# Klein–Rosseland relation: a two-channel model of O(¹D) de-excitation

An inelastic collision lifts an atom from level 1 to level 2 and costs the electron the gap $D$. The superelastic collision is the reverse and returns $D$ to the electron:

$$e(E)+\mathrm{O}(^3P)\;\rightleftharpoons\; e(E-D)+\mathrm{O}(^1D).$$

The Klein–Rosseland relation fixes one cross section from the other. Here it follows from a scattering problem with two channels, solved in closed form.

## Conventions

- $E$ is the electron's kinetic energy in the lower channel, and $E-D$ that in the upper one. The atom is at rest and infinitely heavy.
- $T_e$ is in energy units.
- Each term counts as one degenerate level with $g=(2S+1)(2L+1)$, so $g_1=9$ for ³P and $g_2=5$ for ¹D.
- Cross sections are averaged over initial atomic states and summed over final ones.
- The model gap is assumed to be $D$ = 2 eV. The numbers below belong to the model, not to oxygen.

## The model

One lower state is coupled to one upper state, through the electron's s-wave. All other states and partial waves scatter without a change of level, and the electron's spin is a spectator. Let $u_1(r)$ and $u_2(r)$ be the reduced radial functions in the two coupled channels, with wavenumbers

$$k_1=\sqrt{2mE}/\hbar,\qquad k_2=\sqrt{2m(E-D)}/\hbar .$$

The electron moves freely for $r>0$. The coupling is a matching condition at the origin:

$$u_1(0)=u_2(0),\qquad u_1'(0)+u_2'(0)=0 .$$

It conserves the total flux, and its real coefficients make it invariant under time reversal.

For a wave coming in through channel 1, write

$$u_1=\frac{e^{-ik_1r}-S_{11}e^{ik_1r}}{\sqrt{k_1}},\qquad u_2=-\frac{S_{21}e^{ik_2r}}{\sqrt{k_2}} .$$

The matching conditions become

$$1-S_{11}=-\sqrt{k_1/k_2}\,S_{21},\qquad 1+S_{11}=-\sqrt{k_2/k_1}\,S_{21}.$$

Adding them gives $S_{21}$. Exchanging the labels gives the same value for $S_{12}$. The transition probability is therefore

$$P(E)=|S_{21}|^2=|S_{12}|^2=\frac{4k_1k_2}{(k_1+k_2)^2}.$$

## Cross sections

An s-wave transition has the cross section $\pi P/k^2$, with $k$ the incoming wavenumber. One of the $g_1$ lower states, or one of the $g_2$ upper states, takes part, so

$$\sigma_{12}(E)=\frac{\pi\hbar^2}{2m\,g_1E}\,P(E),\qquad \sigma_{21}(E-D)=\frac{\pi\hbar^2}{2m\,g_2(E-D)}\,P(E).$$

Eliminating $P$ gives

$$\boxed{g_1E\,\sigma_{12}(E)=g_2(E-D)\,\sigma_{21}(E-D)}$$

The two cross sections belong to the same total energy, not to the same electron energy. For $E$ = 3 eV the model gives:

| Process | Electron energy (eV) | Cross section (Å²) | $g\times$ energy $\times\,\sigma$ (eV Å²) |
|---|---|---|---|
| Excitation | 3 | 0.411 | 11.1 |
| De-excitation | 1 | 2.22 | 11.1 |

## Maxwellian rates

For a Maxwellian energy distribution,

$$K_{12}=\sqrt{\frac{8}{\pi m}}\;T_e^{-3/2}\int_D^\infty E\,\sigma_{12}(E)\,e^{-E/T_e}\,dE .$$

In the model this needs $J=\int_D^\infty P\,e^{-E/T_e}dE$. Set $E=\tfrac D2(1+\cosh t)$ and $z=D/(2T_e)$. Then $P=2e^{-t}\sinh t$, and

$$J=\frac D2\,e^{-z}\int_0^\infty 2(\cosh t-\sinh t)\sinh^2t\;e^{-z\cosh t}\,dt=T_e\,e^{-z}G(z),$$

$$G(z)=2\mathcal K_2(z)-\frac{4(1+z)}{z^2}\,e^{-z},$$

where $\mathcal K_2$ is the modified Bessel function of the second kind.

The integral for $K_{21}$ runs over $E'=E-D$ from zero. Its Boltzmann factor is $e^{-E'/T_e}=e^{D/T_e}e^{-E/T_e}$, so $J$ is replaced by $e^{2z}J$. The two rate coefficients are

$$K_{12}=\frac{\sqrt{2\pi}\,\hbar^2}{g_1m^{3/2}\sqrt{T_e}}\,e^{-z}G(z),\qquad K_{21}=\frac{\sqrt{2\pi}\,\hbar^2}{g_2m^{3/2}\sqrt{T_e}}\,e^{z}G(z).$$

Their ratio is

$$\boxed{K_{21}=K_{12}\,\frac{g_1}{g_2}\,e^{D/T_e}}$$

The table takes both rate coefficients from separate numerical integrals over their own cross sections. The last column is the boxed formula.

| $T_e$ (eV) | $K_{12}$ (cm³/s) | $K_{21}$ (cm³/s) | $K_{21}/K_{12}$ | $(g_1/g_2)e^{D/T_e}$ |
|---|---|---|---|---|
| 1 | 1.00 × 10⁻⁹ | 1.34 × 10⁻⁸ | 13.300 | 13.300 |
| 2 | 2.08 × 10⁻⁹ | 1.02 × 10⁻⁸ | 4.8929 | 4.8929 |
| 4 | 2.53 × 10⁻⁹ | 7.52 × 10⁻⁹ | 2.9677 | 2.9677 |

## Comparison with the general statement

For any coupling invariant under time reversal, let $\Sigma(E)$ be the sum of $|S_{ba}|^2$ over all atomic states, electron spins and partial waves of the two levels. With unpolarized electrons and atoms, and cross sections averaged over the direction of incidence,

$$\sigma_{12}(E)=\frac{\pi}{2g_1k_1^2}\,\Sigma(E),\qquad \sigma_{21}(E-D)=\frac{\pi}{2g_2k_2^2}\,\Sigma(E).$$

The factor 2 counts the electron's spin states. Time reversal pairs each transition with a reverse transition of equal probability, so both directions share the same $\Sigma$. Since $k_1^2/k_2^2=E/(E-D)$, the first boxed relation follows. The shift $E'=E-D$ in the rate integral then gives the second.

The model is the case $\Sigma=2P$, one coupled pair for each spin value. Its particular $P(E)$ sets the size of both rates through $G(z)$ and cancels from their ratio.

$T_e$ is varied in the plot of the model's two rate coefficients, with $D$ = 2 eV, $g_1$ = 9 and $g_2$ = 5 held fixed. Towards low $T_e$ the excitation rate $K_{12}$ drops steeply, while $K_{21}$ changes far less. Towards high $T_e$ the curves draw together, as the factor $e^{D/T_e}$ in their ratio approaches 1.

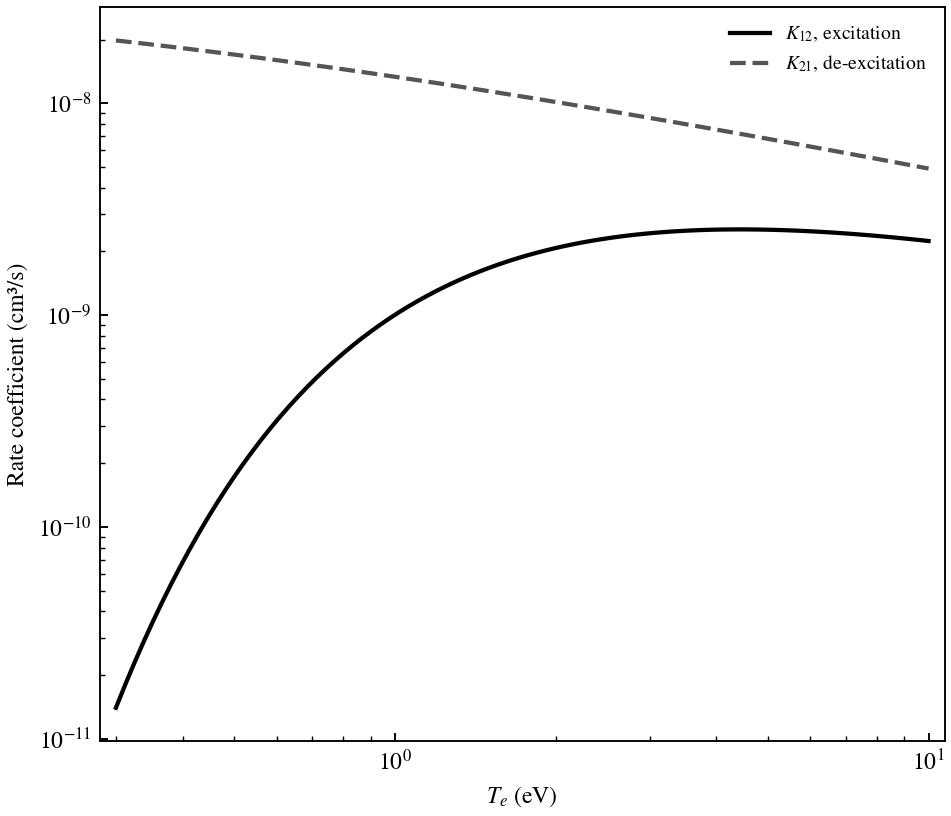

If these two processes alone change the level densities $n_1$ and $n_2$, the steady state has $n_1K_{12}=n_2K_{21}$. Hence

$$\frac{n_2}{n_1}=\frac{g_2}{g_1}\,e^{-D/T_e},$$

which is the Boltzmann ratio at the electron temperature.